## A singularity-free lattice model with independent hydrogen bonds

### Premises

The lattice model of Sastry, Debenedetti, Sciortino and Stanley describes a water-like fluid in which a hydrogen bond lowers the energy, lowers the orientational entropy and raises the volume. We derive its bond probability and its bond compressibility, and show that the latter is finite at every positive temperature. Four premises define the model.

1. **Cells.** $N$ molecules occupy $N$ of the $M$ cells of a periodic lattice, at most one to a cell. Each cell has $z$ neighbours and volume $v_0$. The number $M$ is variable. An *arrangement* $c$ specifies $M$ and the set of occupied cells. Two occupied neighbouring cells form a *pair*. Each of the $N_p\le zN/2$ pairs contributes an energy $-\epsilon$.
2. **Arms.** Each molecule has $z$ arms, one facing each neighbouring cell. The arm of molecule $i$ that faces cell $j$ has a state $\sigma_{ij}\in\{1,\dots,q\}$. Different arms of one molecule do not interact.
3. **Bonds.** A pair is hydrogen bonded when its two facing arms are in the same state, $\sigma_{ij}=\sigma_{ji}$. The bond contributes a further energy $-J$.
4. **Volume.** Each bond adds a volume $v_b$ to the system.

With a sum over pairs, the number of bonds, the energy and the volume are

$$
N_b=\sum_{\langle ij\rangle}\delta_{\sigma_{ij},\sigma_{ji}},\qquad E=-\epsilon N_p-JN_b,\qquad V=Mv_0+N_bv_b. \tag{1}
$$

The constants $\epsilon$, $J$, $v_0$ and $v_b$ are positive, and $q\ge3$ is an integer. We use classical statistics at fixed $N$, temperature $T>0$ and pressure $P>0$, with $\beta=1/k_BT$. Kinetic energy is left out, so that entropies and heat capacities are configurational. The partition function and the Gibbs energy are

$$
Z=\sum_c\sum_{\{\sigma\}}e^{-\beta(E+PV)},\qquad G=-k_BT\ln Z. \tag{2}
$$

### Summing over the arms

By (1), the enthalpy of a configuration is

$$
E+PV=-\epsilon N_p+Pv_0M-\Delta\,N_b,\qquad \Delta\equiv J-Pv_b. \tag{3}
$$

Thus $\Delta$ is the enthalpy released when one bond forms. It is positive below the pressure

$$
P^*=J/v_b
$$

and negative above it.

Fix an arrangement. Each arm belongs to at most one pair, and by premise 2 it is coupled to no arm outside that pair. The sum over arm states therefore factorises. Of the $q^2$ joint states of two facing arms, $q$ are bonded and $q(q-1)$ are not, so each pair contributes the factor

$$
\sum_{\sigma=1}^{q}\sum_{\sigma'=1}^{q}e^{\beta\Delta\,\delta_{\sigma,\sigma'}}=q\,e^{\beta\Delta}+q(q-1). \tag{4}
$$

The remaining $zN-2N_p$ arms face empty cells and contribute a factor $q$ each. Multiplying all the factors gives

$$
\sum_{\{\sigma\}}e^{\beta\Delta N_b}=q^{zN}\left[\frac{q-1+e^{\beta\Delta}}{q}\right]^{N_p}.
$$

The last factor is exponential in $N_p$ and can be combined with the attraction $\epsilon$:

$$
Z=q^{zN}\sum_c e^{\beta(\epsilon_{\rm eff}N_p-Pv_0M)},\qquad
\epsilon_{\rm eff}=\epsilon+k_BT\ln\frac{q-1+e^{\beta\Delta}}{q}. \tag{5}
$$

The arrangements are thus distributed as in a nearest-neighbour lattice gas whose attraction $\epsilon_{\rm eff}$ depends on $T$ and $P$.

The probability that a given pair is bonded is the bonded term of (4) divided by the whole of (4):

$$
\boxed{\,p=\frac{1}{1+(q-1)\exp[-(J-Pv_b)/k_BT]}\,} \tag{6}
$$

It does not depend on the arrangement. Because the weight factorises, the bonds on different pairs of one arrangement are independent random variables. At fixed $c$, the number $N_b$ is therefore binomial, with mean $pN_p$ and variance $p(1-p)N_p$.

It is convenient to define

$$
L=\ln(q-1)>0,\qquad x=\beta\Delta-L.
$$

By the count of states in (4), $k_BL$ is the entropy lost when a bond forms. Hence $-k_BTx=-\Delta+Tk_BL$ is the Gibbs energy of forming one bond. In this variable,

$$
p=\frac{1}{1+e^{-x}},\qquad 2p-1=\tanh\frac x2,\qquad \frac{dp}{dx}=p(1-p)=\frac{1}{4\cosh^2(x/2)}. \tag{7}
$$

Half of the pairs are bonded on average when $x=0$, that is, on the line

$$
\boxed{\,k_BT_{1/2}=\frac{J-Pv_b}{\ln(q-1)}\,},\qquad P<P^*. \tag{8}
$$

This *half-bonding line* is straight, has slope $dP/dT=-k_BL/v_b$, and ends at $T=0$, $P=P^*$. On its low-temperature side $p>1/2$. For $P\ge P^*$, equation (6) gives $p\le1/q$, so the line has no continuation to these pressures.

### The bond compressibility

Differentiating (2) once and twice with respect to $P$ gives the mean volume and the isothermal compressibility:

$$
\langle V\rangle=\left(\frac{\partial G}{\partial P}\right)_T,\qquad
\kappa_T=-\frac{1}{\langle V\rangle}\left(\frac{\partial\langle V\rangle}{\partial P}\right)_T=\frac{{\rm Var}(V)}{k_BT\,\langle V\rangle}.
$$

At fixed arrangement, the binomial law gives $V$ the mean $v_0M+v_bpN_p$ and the variance $v_b^2p(1-p)N_p$. By the law of total variance, the full variance is the variance of this conditional mean plus the mean of this conditional variance:

$$
{\rm Var}(V)={\rm Var}_c\!\left(v_0M+v_bpN_p\right)+v_b^2\,p(1-p)\,\langle N_p\rangle. \tag{9}
$$

The first term comes from changes of arrangement. The second comes from bonds forming and breaking within an arrangement, and it defines the *bond compressibility*

$$
\boxed{\,\kappa_b=\frac{\langle N_p\rangle}{\langle V\rangle}\,\chi,\qquad \chi=\frac{v_b^2\,p(1-p)}{k_BT}\,} \tag{10}
$$

The function $\chi$ is the volume response of one pair. Indeed $\partial x/\partial P=-\beta v_b$, so that (5) and (7) give

$$
\left(\frac{\partial\epsilon_{\rm eff}}{\partial P}\right)_T=-v_bp,\qquad
-\left(\frac{\partial (v_bp)}{\partial P}\right)_T=\chi. \tag{11}
$$

Since $N_p\le zN/2$ and $V\ge Nv_0$ in every configuration, $\kappa_b\le z\chi/2v_0$ for any $N$. Any bound on $\chi$ therefore bounds $\kappa_b$, in the thermodynamic limit as well.

### Where the bond response can grow

Two inequalities confine the growth of $\chi$. The first follows from $p(1-p)\le1/4$:

$$
\chi\le\frac{v_b^2}{4k_BT}, \tag{12}
$$

with equality on the half-bonding line. The bond compressibility is thus finite at every $T>0$.

For the second, write $p(1-p)=e^{-|x|}/(1+e^{-|x|})^2\le e^{-|x|}$. The triangle inequality gives $|x|\ge\beta|\Delta|-L$. For $\Delta\ne0$ it follows that

$$
\chi\le(q-1)\,v_b^2\,\beta e^{-\beta|\Delta|}\le\frac{(q-1)\,v_b^2}{e\,|\Delta|}, \tag{13}
$$

where the last step uses $te^{-t}\le1/e$ for $t\ge0$. The middle expression shows that $\chi\to0$ as $T\to0$ on every isobar with $P\ne P^*$.

Now suppose that $\chi$ exceeds some value $K>0$. Then (12) and (13) require both

$$
k_BT<\frac{v_b^2}{4K}\qquad\text{and}\qquad |P-P^*|<\frac{(q-1)\,v_b}{e\,K}.
$$

As $K\to\infty$ this region shrinks to a point. Hence $\chi$ can grow without bound only on approach to $T=0$, $P=P^*$. It does so along the half-bonding line, where (8) and (12) give

$$
\chi=\frac{v_b^2}{4k_BT_{1/2}}=\frac{v_b\ln(q-1)}{4\,(P^*-P)}. \tag{14}
$$

**Isotherms.** To describe the shape of $\chi$, regard (6) as a function of all real $P$. At fixed $T$, the response peaks at $x=0$, which lies at positive pressure if $k_BT<J/L$. By (7), it falls to half its peak value where $\cosh^2(x/2)=2$, that is, at $x=\pm2\ln(1+\sqrt2)$. The full width at half maximum and, by (11), the area of the peak are

$$
\delta P=4\ln(1+\sqrt2)\,\frac{k_BT}{v_b},\qquad \int_{-\infty}^{\infty}\chi\,dP=v_b. \tag{15}
$$

On cooling, the peak narrows at constant area. In the limit $T\to0$ the bond probability becomes a step, from $1$ below $P^*$ to $0$ above it.

**Isobars.** At fixed $P<P^*$, put $y=\beta\Delta>0$, so that $\chi=(v_b^2/\Delta)\,y\,p(1-p)$. For any $n>0$, equation (7) gives

$$
\frac{d}{dy}\ln\left[y^np(1-p)\right]=\frac ny-\tanh\frac{y-L}{2}.
$$

The right side decreases strictly from $+\infty$ to $-1$. The function $y^np(1-p)$ therefore has a single maximum, at the root $y_n$ of

$$
y_n\tanh\frac{y_n-L}{2}=n. \tag{16}
$$

The hyperbolic tangent must be positive there, so $y_n>L$. At the root, $2p-1=n/y_n$ and hence $p(1-p)=(1-n^2/y_n^2)/4$. Taking $n=1$ gives the position and height of the isobaric maximum of $\chi$:

$$
k_BT_\chi=\frac{\Delta}{y_1}<k_BT_{1/2},\qquad \chi_{\max}=\frac{v_b^2}{4\Delta}\left(y_1-\frac1{y_1}\right). \tag{17}
$$

The isobaric maxima thus lie on a second straight line, which also ends at $T=0$, $P=P^*$. The two lines differ because the factor $1/T$ in (10) is constant on an isotherm but varies on an isobar.

### The filled lattice

As an additional premise for this section, let every cell be occupied. Then $M=N$, $N_p=zN/2$, and a single arrangement remains. Equation (5) gives the Gibbs energy per molecule,

$$
g=Pv_0-\frac z2\,\epsilon_{\rm eff}-zk_BT\ln q. \tag{18}
$$

The argument of the logarithm in $\epsilon_{\rm eff}$ is positive and analytic for all real $P$ and all $T>0$. Hence $g$, which does not depend on $N$, is real analytic there. The filled lattice has no phase transition at positive temperature, and this is the sense in which it is *singularity-free*. In particular, the half-bonding line marks a smooth crossover.

The volume and enthalpy per molecule follow from (1) and (3) with $\langle N_b\rangle=zNp/2$:

$$
v=v_0+\frac z2v_bp,\qquad h=Pv_0-\frac z2\left(\epsilon+\Delta\,p\right).
$$

Using (11) and $(\partial p/\partial T)_P=-p(1-p)\Delta/k_BT^2$, we find the compressibility, the expansion coefficient $\alpha_P=v^{-1}(\partial v/\partial T)_P$ and the heat capacity $c_P=(\partial h/\partial T)_P$:

$$
\kappa_T=\frac{z\chi}{2v},\qquad
\alpha_P=-\frac{z\,v_b\,\Delta}{2v\,k_BT^2}\,p(1-p),\qquad
c_P=\frac z2k_B(\beta\Delta)^2p(1-p). \tag{19}
$$

Here $\kappa_T=\kappa_b$, because the first term of (9) vanishes. For $P<P^*$ the expansion coefficient is negative: cooling creates bonds, and each bond adds volume.

On the half-bonding line $v=v_0+zv_b/4$, and (14) gives

$$
\kappa_T(T_{1/2},P)=\frac{z\,v_b\ln(q-1)}{2\,(4v_0+zv_b)\,(P^*-P)}. \tag{20}
$$

The factor $1/v$ in (19) displaces the isothermal maximum of $\kappa_T$ from that of $\chi$. With $r=zv_b/2v_0$, we have $\kappa_T=\beta rv_b\,p(1-p)/(1+rp)$. Its derivative with respect to $p$ vanishes when $1-2p-rp^2=0$, and at that point $1+rp=(1-p)/p$. The maximum is therefore given by

$$
p_\kappa=\frac{1}{1+\sqrt{1+r}}<\frac12,\qquad \kappa_{T,\max}=\frac{r\,v_b\,p_\kappa^2}{k_BT}. \tag{21}
$$

The heat capacity is proportional to $y^2p(1-p)$. By (16) with $n=2$, it peaks on an isobar with $P<P^*$ at $k_BT=\Delta/y_2$, with height

$$
c_{P,\max}=\frac z8\,k_B\left(y_2^2-4\right). \tag{22}
$$

Since $y_2$ is fixed by $q$, this height is the same on all these isobars, whereas the compressibility (20) grows as $1/(P^*-P)$.

### Vacancies in the mean-field approximation

We now readmit empty cells and adopt random mixing as the premise for the sum over arrangements. With occupancy $\rho=N/M$, the number of pairs is replaced by $zN\rho/2$. For large $N$, Stirling's formula gives $-M[\rho\ln\rho+(1-\rho)\ln(1-\rho)]$ for the logarithm of the number of arrangements. By (5), the Gibbs energy per molecule is then the minimum over $\rho$ of

$$
\tilde g=\frac{Pv_0}{\rho}-\frac z2\epsilon_{\rm eff}\,\rho+k_BT\left[\ln\rho+\frac{1-\rho}{\rho}\ln(1-\rho)\right]-zk_BT\ln q .
$$

Differentiation gives $\rho^2\,\partial\tilde g/\partial\rho=f(\rho)-Pv_0$, with $f$ defined below, so the stationary points satisfy

$$
Pv_0=f(\rho)\equiv-k_BT\ln(1-\rho)-\frac z2\epsilon_{\rm eff}\,\rho^2. \tag{23}
$$

At given $T$ and $P$, the attraction $\epsilon_{\rm eff}$ is a fixed number. The derivative $f'=k_BT/(1-\rho)-z\epsilon_{\rm eff}\rho$ vanishes where $\rho(1-\rho)=k_BT/z\epsilon_{\rm eff}$. It thus has at most two zeros, placed symmetrically about $\rho=1/2$, and it is negative between them. Minima of $\tilde g$ lie where $f$ is increasing. There are consequently at most two, a gas with $\rho<1/2$ and a liquid with $\rho>1/2$. Two liquids with $\rho>1/2$ cannot coexist.

The two minima merge at a critical point, where $f'$ has a double zero. Together with (23), this requires

$$
\rho=\frac12,\qquad \beta\epsilon_{\rm eff}=\frac4z,\qquad \beta Pv_0=\ln2-\frac12 .
$$

Inserting the last condition into (5) leaves one equation for $\beta$:

$$
\beta\epsilon+\ln\frac{q-1+\exp\left[\beta J-\left(\ln2-\tfrac12\right)v_b/v_0\right]}{q}=\frac4z. \tag{24}
$$

The left side is negative as $\beta\to0$ and increases strictly and without bound. There is therefore one critical point, that of gas and liquid, and no second one.

The volume per molecule is $v=\partial\tilde g/\partial P=v_0/\rho+z\rho v_bp/2$. Define $w=v_0-zv_bp\rho^2/2$, so that $\partial v/\partial\rho=-w/\rho^2$. Differentiating (23) at fixed $T$ and using (11) gives $\partial\rho/\partial P=w/f'$. Hence

$$
-\left(\frac{\partial v}{\partial P}\right)_T=\frac{w^2}{\rho^2f'}+\frac z2\,\rho\,\chi. \tag{25}
$$

This is the mean-field form of the decomposition (9). A divergence of the compressibility at $T>0$ must come from the first term, through $f'=0$, since the bond term obeys (12).

### Numerical illustration

Take a model fluid with the assumed parameters $z=$ 4, $q=$ 100, $J/\epsilon=$ 0.25 and $v_b/v_0=$ 0.95. All the results below belong to this model. Energies are in units of $\epsilon$, pressures in units of $\epsilon/v_0$, and compressibilities in units of $v_0/\epsilon$.

The entropy lost per bond is 4.60 $k_B$, and the half-bonding line ends at $P^*=$ 0.263. The roots of (16) are $y_1=$ 5.00 and $y_2=$ 5.38. On every isobar below $P^*$, the maximum of $\chi$ therefore lies 8.1 % below $T_{1/2}$, at a bond probability of 0.600.

The table evaluates (3), (8), (17), (15) and (20) at four pressures. The last two columns refer to the temperature $T_{1/2}$ of their row, and $\kappa_T$ is that of the filled lattice.

| $P$ | $\Delta$ | $k_BT_{1/2}$ | $k_BT_\chi$ | $\delta P$ | $\kappa_T$ |
|---|---|---|---|---|---|
| 0.10 | 0.155 | 0.0337 | 0.0310 | 0.125 | 6.86 |
| 0.15 | 0.107 | 0.0234 | 0.0215 | 0.0868 | 9.89 |
| 0.20 | 0.0600 | 0.0131 | 0.0120 | 0.0485 | 17.7 |
| 0.25 | 0.0125 | 0.00272 | 0.00250 | 0.0101 | 85.1 |

From the first row to the last, the compressibility rises by a factor of 12.4, and the temperature $T_{1/2}$ and the width $\delta P$ fall by the same factor. The heat-capacity maximum (22) is 12.5 $k_B$ per molecule on all four isobars. On the isotherm of the first row, (21) places the largest compressibility, 7.32, at $p_\kappa=$ 0.370.

By (15), cooling narrows the isothermal peak of $\chi$ at constant area, as the figure shows for the four temperatures $T_{1/2}$ of the table. Each isotherm peaks at the pressure of its row, where half of the pairs are bonded, and the height (14) rises from 6.69 to 82.9 $v_0^2/\epsilon$. The peak moves toward $P^*=$ 0.263 as the temperature falls, but it stays finite on every isotherm with $T>0$.

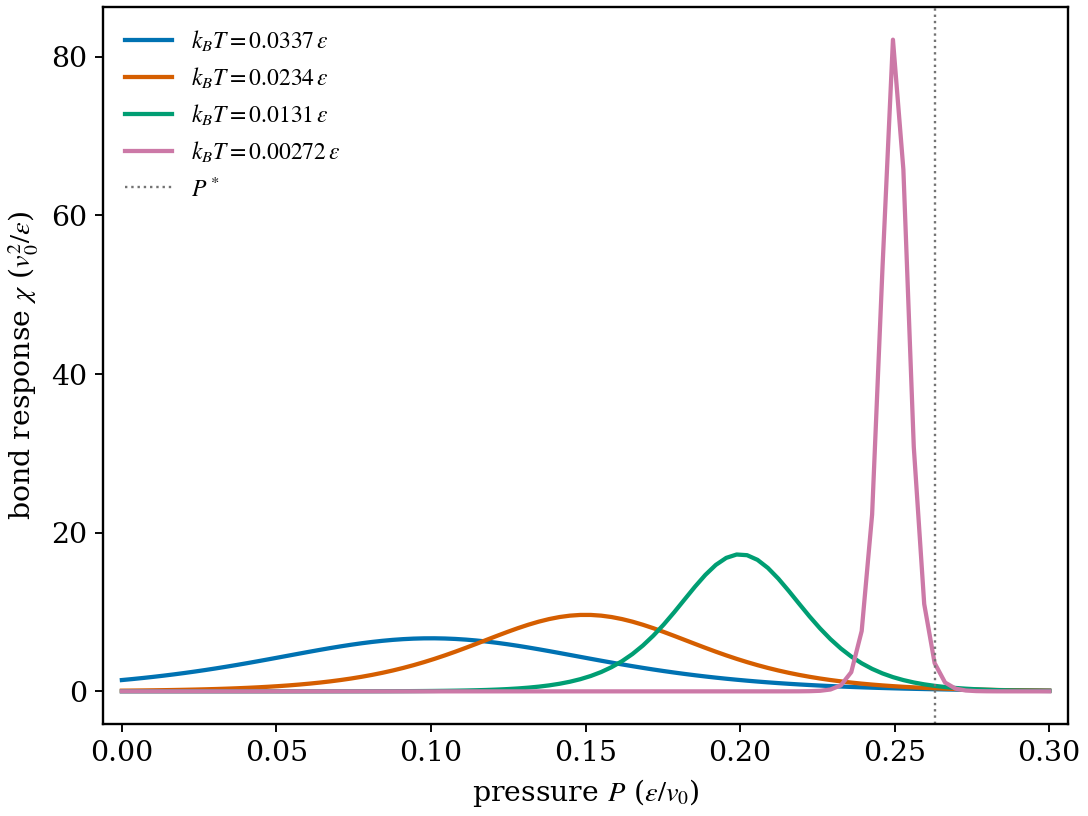

With vacancies admitted, (23) has a single solution at the pressure and temperature $T_{1/2}$ of the first row. Its fraction of empty cells is $1-\rho=$ 2.3 × 10⁻²⁸, and the first term of (25) is 1.3 × 10⁻³⁰ times the second. At this state the mean-field fluid thus has the compressibility of the filled lattice to all the figures shown. Its one critical point, from (24), lies at $k_BT_c=$ 1.001 and $P_c=$ 0.193. There the bond probability is 0.0107, and the bond response has the finite value $\chi=$ 0.00953 $v_0^2/\epsilon$.